\section*{Optimum blur for shot-noise roughness of a sinusoidal grating}

\subsection*{Statement}

A resist film is exposed to a line grating of pitch $p$. The exposure events, projected onto the film plane, have the mean areal density
\begin{equation}
n(x)=N\,[1+C\cos(kx)],\qquad k=\frac{2\pi}{p},\qquad 0<C\le 1,
\label{density}
\end{equation}
where $N$ is the mean number of events per unit area, averaged over one pitch, and $C$ is the contrast before blur. The lines run along $y$. Each event is spread by a Gaussian of standard deviation $s$ along each of the two in-plane axes, and the edge is the contour on which the blurred signal equals its mean level $N$. To first order in the shot noise, the standard deviation of the edge position is
\begin{equation}
\sigma_x(s)=\frac{1}{C\sqrt{4\pi N}}\;\frac{e^{k^2s^2/2}}{ks}.
\label{general}
\end{equation}
At fixed $N$, $C$ and $p$ it has a single minimum, at
\begin{equation}
s_{\rm opt}=\frac{1}{k}=\frac{p}{2\pi},\qquad
\sigma_{\rm min}=\frac{1}{C}\sqrt{\frac{e}{4\pi N}} .
\label{result}
\end{equation}
Here $e$ is the base of natural logarithms. The optimum blur is proportional to the pitch, while the minimum roughness does not depend on the pitch at fixed $N$ and $C$.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The events form a Poisson process in the plane with the density (\ref{density}): the numbers of events in disjoint areas are independent and Poisson distributed.
\item An event at $\mathbf r_i$ adds $g(\mathbf r-\mathbf r_i)$ to the signal at $\mathbf r=(x,y)$, with
\begin{equation}
g(\mathbf r)=\frac{1}{2\pi s^2}\exp\!\left(-\frac{x^2+y^2}{2s^2}\right),\qquad \int g\,d^2r=1 .
\label{kernel}
\end{equation}
The signal is the sum $D(\mathbf r)=\sum_i g(\mathbf r-\mathbf r_i)$. The spreading itself adds no further randomness.
\item Development places the edge where $D=N$. This threshold stays fixed when $s$ is varied.
\item The grating fills the plane, and the edge displacement is calculated to first order in the fluctuation of $D$.
\end{enumerate}

The symbol $\sigma_x$ denotes the standard deviation of the displacement of one edge at one ordinate $y$, taken over the ensemble of exposures. It is a one-sigma value for a single edge, not for a line width. Since neither the density nor the threshold depends on $y$, $\sigma_x$ is the same at every $y$.

\subsection*{Proof}

\paragraph{Step 1: mean signal.} Campbell's theorem for a Poisson process of density $n$ states that a sum $\sum_i f(\mathbf r_i)$ has mean $\int n f\,d^2r$ and variance $\int n f^2\,d^2r$, provided that these integrals converge absolutely. They do so here, because $n$ is bounded and $g$ is Gaussian. The mean signal is therefore
\begin{equation}
\bar D(x)=\int n(x-u)\,g(u,v)\,du\,dv .
\label{meanint}
\end{equation}
The integral over $v$ leaves the one-dimensional Gaussian
\begin{equation}
G(u)=\frac{1}{\sqrt{2\pi}\,s}\,e^{-u^2/(2s^2)} .
\end{equation}
Expand $\cos(kx-ku)=\cos kx\cos ku+\sin kx\sin ku$. The term with $\sin ku$ is odd in $u$ and integrates to zero. What remains is the integral
\begin{equation}
J(k)=\int_{-\infty}^{\infty}G(u)\cos(ku)\,du .
\end{equation}
Differentiate with respect to $k$, use $-uG=s^2\,dG/du$, and integrate by parts:
\begin{equation}
\frac{dJ}{dk}=\int_{-\infty}^{\infty}(-uG)\sin(ku)\,du
=s^2\int_{-\infty}^{\infty}\frac{dG}{du}\sin(ku)\,du=-s^2k\,J .
\end{equation}
The boundary terms vanish because $G$ tends to zero at both ends. With $J(0)=1$ the solution is $J=e^{-k^2s^2/2}$, so that
\begin{equation}
\bar D(x)=N\left[1+C\,e^{-k^2s^2/2}\cos(kx)\right].
\label{mean}
\end{equation}
Blur lowers the contrast of the mean signal from $C$ to $C\,e^{-k^2s^2/2}$.

\paragraph{Step 2: mean edge and slope.} The condition $\bar D=N$ requires $\cos kx_e=0$. The mean edges thus lie at
\begin{equation}
x_e=\frac p4+\frac{mp}{2},\qquad m\ \hbox{an integer},\qquad \tau\equiv\sin kx_e=(-1)^m .
\label{edges}
\end{equation}
These positions do not depend on $s$. Differentiating (\ref{mean}) gives the slope there,
\begin{equation}
\bar D'(x_e)=-\tau\,N C k\,e^{-k^2s^2/2}.
\label{slope}
\end{equation}

\paragraph{Step 3: variance of the signal at the edge.} By Campbell's theorem,
\begin{equation}
\mathrm{Var}\,D(x_e)=\int n(x_e-u)\,g(u,v)^2\,du\,dv .
\end{equation}
Because $\cos kx_e=0$, the density seen from the edge is
\begin{equation}
n(x_e-u)=N\,[1+\tau C\sin(ku)] .
\label{odd}
\end{equation}
Its modulated part is odd in $u$, whereas $g^2$ is even, so this part contributes nothing. With polar coordinates for the rest,
\begin{equation}
\mathrm{Var}\,D(x_e)=N\int_0^\infty\frac{e^{-r^2/s^2}}{4\pi^2s^4}\,2\pi r\,dr
=\frac{N}{2\pi s^4}\cdot\frac{s^2}{2}=\frac{N}{4\pi s^2}.
\label{variance}
\end{equation}
The variance has the value that Poisson counting in an area $4\pi s^2$ would give: the count there has mean $4\pi s^2N$, and the count divided by the area has variance $N/(4\pi s^2)$.

\paragraph{Step 4: from signal noise to edge noise.} Write $D=\bar D+\eta$, where $\eta$ has zero mean, and let the actual edge lie at $x_e+\delta$. Expanding $D(x_e+\delta,y)=N$ about $x_e$ gives
\begin{equation}
\bar D(x_e)+\bar D'(x_e)\,\delta+\eta+\delta\,\partial_x\eta+\dots=N ,
\label{expand}
\end{equation}
with $\eta$ and $\partial_x\eta$ taken at $(x_e,y)$. Since $\bar D(x_e)=N$, the displacement $\delta$ is of first order in the noise, and $\delta\,\partial_x\eta$ is of second order. Keeping first-order terms gives
\begin{equation}
\delta=-\frac{\eta(x_e,y)}{\bar D'(x_e)},\qquad
\sigma_x=\frac{\sqrt{\mathrm{Var}\,D(x_e)}}{|\bar D'(x_e)|}.
\label{linear}
\end{equation}
Insert (\ref{slope}) and (\ref{variance}):
\begin{equation}
\sigma_x=\sqrt{\frac{N}{4\pi s^2}}\;\frac{e^{k^2s^2/2}}{NCk}
=\frac{1}{C\sqrt{4\pi N}}\;\frac{e^{k^2s^2/2}}{ks},
\end{equation}
which is (\ref{general}).

\paragraph{Step 5: minimum.} Put $u=ks>0$. At fixed $N$ and $C$, minimizing $\sigma_x$ is equivalent to minimizing
\begin{equation}
L(u)=\ln\frac{e^{u^2/2}}{u}=\frac{u^2}{2}-\ln u .
\end{equation}
Its derivatives are
\begin{equation}
L'(u)=u-\frac1u,\qquad L''(u)=1+\frac{1}{u^2}>0 .
\end{equation}
The function is strictly convex, so its stationary point $u=1$ is its single minimum. Hence $s_{\rm opt}=1/k=p/(2\pi)$. At $u=1$ the last factor in (\ref{general}) equals $\sqrt e$, and
\begin{equation}
\sigma_{\rm min}=\frac{\sqrt e}{C\sqrt{4\pi N}}=\frac1C\sqrt{\frac{e}{4\pi N}} .
\end{equation}
This proves (\ref{result}). $\Box$

\subsection*{Consequences}

\paragraph{Pitch and event density.} At the optimum, the averaging length $s$ grows in proportion to $p$, so the signal noise in (\ref{variance}) falls as $1/p$. The slope (\ref{slope}) also falls as $1/p$, and the two factors cancel in $\sigma_x$. Relative to the pitch, the roughness is
\begin{equation}
\frac{\sigma_{\rm min}}{p}=\frac{1}{C}\sqrt{\frac{e}{4\pi Np^2}} .
\end{equation}
To hold this ratio constant at fixed $C$ while the pitch shrinks, $N$ must rise as $1/p^2$.

\paragraph{Fixed blur.} Equation (\ref{general}) contains $s$ and $p$ through the product $ks$ alone. If $s$, $N$ and $C$ are fixed and the pitch is varied, the roughness is therefore lowest at $p=2\pi s$, with the same minimum value $\sigma_{\rm min}$.

\paragraph{Blur away from the optimum.} Let $s=a\,s_{\rm opt}$. Dividing (\ref{general}) by its minimum gives
\begin{equation}
F(a)=\frac{\sigma_x(a\,s_{\rm opt})}{\sigma_{\rm min}}=\frac{e^{(a^2-1)/2}}{a}.
\label{penalty}
\end{equation}
To compare a blur that is too large by a factor $a>1$ with one that is too small by the same factor, form
\begin{equation}
\ln\frac{F(a)}{F(1/a)}=\frac{a^2-a^{-2}}{2}-2\ln a .
\end{equation}
This vanishes at $a=1$, and its derivative is
\begin{equation}
a+\frac{1}{a^3}-\frac2a=\frac{(a^2-1)^2}{a^3}>0\qquad (a>1).
\end{equation}
Thus $F(a)>F(1/a)$ for every $a>1$: excess blur raises the roughness more than an equal factor of missing blur.

\paragraph{Size of the omitted slope noise.} The second-order term $\delta\,\partial_x\eta$ in (\ref{expand}), divided by the retained term $\bar D'\delta$, equals $\partial_x\eta/\bar D'$. Campbell's theorem applied to $\partial_xg=-(x/s^2)g$ gives its variance. The odd part of (\ref{odd}) again drops out, because $(\partial_xg)^2$ is even, and
\begin{equation}
\mathrm{Var}\,\partial_x\eta=\frac{N}{4\pi^2s^8}\int u^2e^{-(u^2+v^2)/s^2}\,du\,dv
=\frac{N}{4\pi^2s^8}\cdot\frac{\pi s^4}{2}=\frac{N}{8\pi s^4}.
\label{slopenoise}
\end{equation}
This is the signal variance (\ref{variance}) divided by $2s^2$. With (\ref{linear}), the relative root-mean-square slope noise is
\begin{equation}
q=\frac{\sqrt{\mathrm{Var}\,\partial_x\eta}}{|\bar D'(x_e)|}=\frac{\sigma_x}{\sqrt2\,s}.
\label{q}
\end{equation}

\subsection*{Numerical illustration}

Consider an EUV grating of pitch $p=$ 32 nm and contrast $C=$ 0.9, exposed at a wavelength $\lambda=$ 13.5 nm. The model assumes an incident energy per area $E=$ 300 J/m$^2$, averaged over one pitch, and an absorbed fraction $A=$ 0.2. Each absorbed photon is assumed to make one event. Photons arrive as a Poisson process and are absorbed independently with probability $A$, so the events also form a Poisson process. A photon carries the energy $hc/\lambda$, with $h$ the Planck constant and $c$ the speed of light, and hence
\begin{equation}
N=\frac{A E\lambda}{hc}.
\end{equation}
This gives $N=$ 4.08 nm$^{-2}$. From (\ref{result}) the optimum blur is
\[
s_{\rm opt}=\frac{p}{2\pi}=\mbox{5.09 nm},
\]
and the minimum edge roughness is
\[
\sigma_{\rm min}=\frac1C\sqrt{\frac{e}{4\pi N}}=\mbox{0.256 nm},\qquad
3\sigma_{\rm min}=\mbox{0.768 nm}.
\]
The contrast of the mean signal after this blur is $C e^{-1/2}=$ 0.546. By (\ref{penalty}), half the optimum blur multiplies the roughness by 1.37, and twice the optimum blur multiplies it by 2.24. The relative slope noise (\ref{q}) at the optimum is $q=$ 0.0355. These values belong to the model with the assumed energy per area, absorbed fraction and event yield.

The minimum roughness is the same for all three pitches, while the blur at which it is reached grows with the pitch. The curves show $\sigma_x$ from (\ref{general}) against $s$ for $p=$ 24, 32 and 40 nm, with $N=$ 4.08 nm$^{-2}$ and $C=$ 0.9 held fixed; the horizontal line marks $\sigma_{\rm min}$.

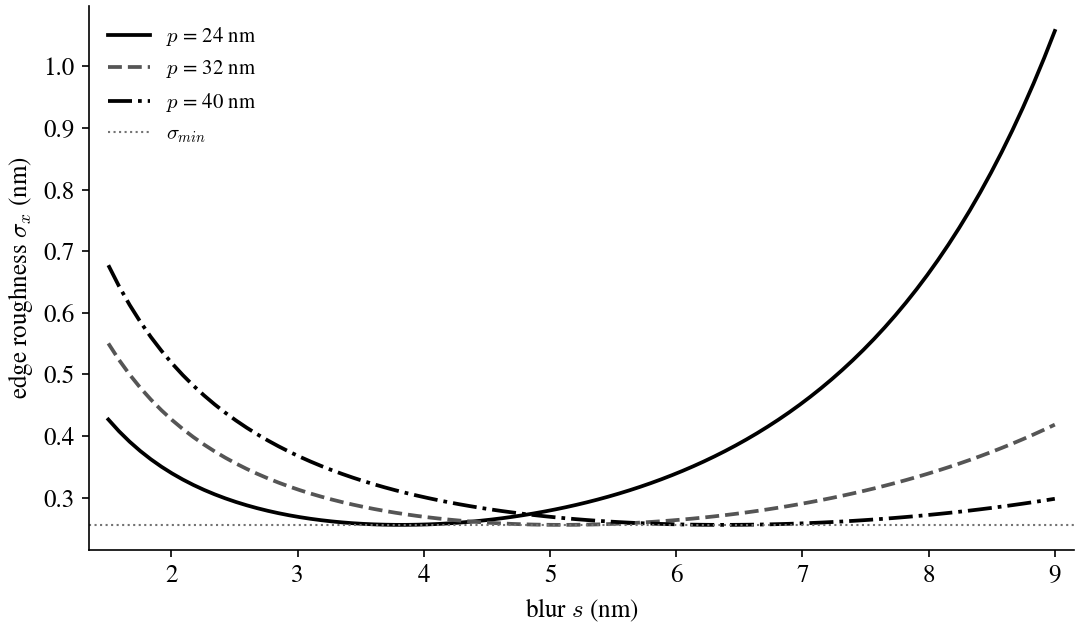

